Diffusion length and strike position from collected charge

A particle track leaves electron–hole pairs of density n₀ in a field-free region bounded by junctions. Assume low injection, constant minority-carrier diffusivity D and constant lifetime τ. The excess density n obeys

∂n/∂t = D∇²n − n/τ,

with n = 0 on every junction and ∂n/∂ν = 0 on the remaining, reflecting faces; ν is the outward normal.

The adjoint theorem

The time integral N = ∫n dt, from zero to infinity, satisfies D∇²N − N/τ = −n₀. Junction i collects Qᵢ = −eD∫(∂N/∂ν) dA over its area, where e is the elementary charge. Define Pᵢ by

D∇²Pᵢ = Pᵢ/τ,

with Pᵢ = 1 on junction i, Pᵢ = 0 on the others and zero normal slope on reflecting faces. Green's second identity gives

D∫(Pᵢ∇²N − N∇²Pᵢ) dV = D∮(Pᵢ ∂N/∂ν − N ∂Pᵢ/∂ν) dA.

On the left the lifetime terms cancel, leaving −∫n₀Pᵢ dV. On the right the boundary conditions leave −Qᵢ/e. Hence, for any junction shapes,

Qᵢ = e∫n₀Pᵢ dV.  (1)

Pᵢ contains D and τ through the diffusion length L = √(Dτ), so collected charges cannot separate them.

The data

A model GaAs island has junctions covering its two end faces: junction 1 at x = −W/2 and junction 2 at x = W/2, with W = 10 μm. Its other faces reflect. Two tracks, each lying in a plane of constant x, generate the same charge Q₀ = e∫n₀ dV. The rounded readings, made for this exercise, have independent standard errors σ = 0.2 fC.

Track A, in the midplane: Q₁ = 26.5 fC, Q₂ = 26.5 fC.
Track B, at unknown x: Q₁ = 8.6 fC, Q₂ = 59.9 fC.

Find L, Q₀ and the position of track B.

Inversion

With a = W/(2L) and u = x/L,

P₁ = sinh(a − u)/sinh 2a,  P₂ = sinh(a + u)/sinh 2a.

Equation (1) gives Qᵢ = Q₀Pᵢ, however the pairs are spread along the track. Let M be the summed charge of track A, and let S = Q₁ + Q₂ and Δ = Q₂ − Q₁ for track B. Then

M = Q₀/cosh a,  S = Q₀ cosh u/cosh a,  Δ = Q₀ sinh u/sinh a.

Eliminating Q₀ and using cosh²u − sinh²u = 1,

cosh u = S/M,  tanh a = √(S² − M²)/|Δ|,  Q₀ = M cosh a,  (2)

where u has the sign of Δ. The readings satisfy 0 < S² − M² < Δ², so a is real and positive: a = 1.24, u = 0.747.

Error propagation

Taking logarithmic differentials of (2),

da = sinh a cosh a [(S dS − M dM)/(S² − M²) − dΔ/Δ],
du = coth u (dS/S − dM/M).

The unknowns then shift by

dL/L = −da/a,
dQ₀/Q₀ = dM/M + tanh a da,
dx = L(du − u da/a).

S, M and Δ each have variance 2σ². They are uncorrelated, because M comes from another track and the covariance of S and Δ is σ² − σ² = 0. To first order, a shift c₁dS + c₂dM + c₃dΔ therefore has standard error σ√[2(c₁² + c₂² + c₃²)]. The results are

L = 4.03 ± 0.14 μm,
Q₀ = 99.4 ± 3.3 fC,
x = 3.01 ± 0.07 μm.

The readings of both tracks and their sums are compared below with the curves Qᵢ = Q₀Pᵢ and Q₁ + Q₂, drawn against track position for the inferred L = 4.03 μm and Q₀ = 99.4 fC. The summed charge is smallest in the midplane, where only 53% of Q₀ escapes recombination, and rises to Q₀ at either junction. Track B lies nearer junction 2, so it gives both a larger sum than track A and unequal charges; together these fix x and L.

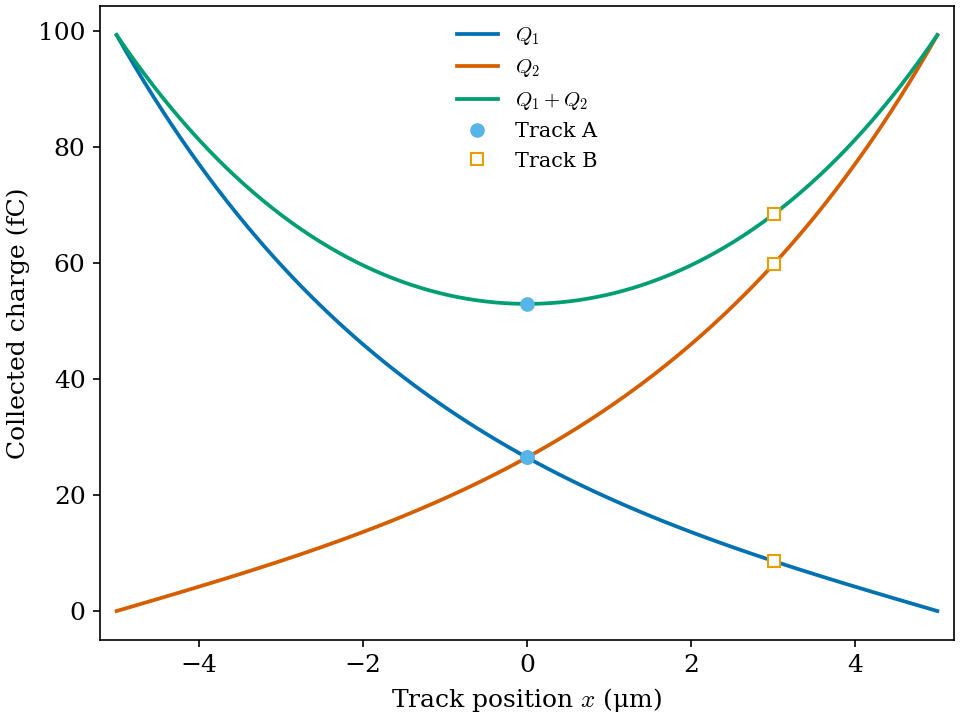

With an assumed, error-free D = 20 cm²/s, the model's lifetime is τ = L²/D = 8.1 ± 0.5 ns. Since dτ/τ = 2 dL/L, the 3.4% error in L becomes 6.8% in τ.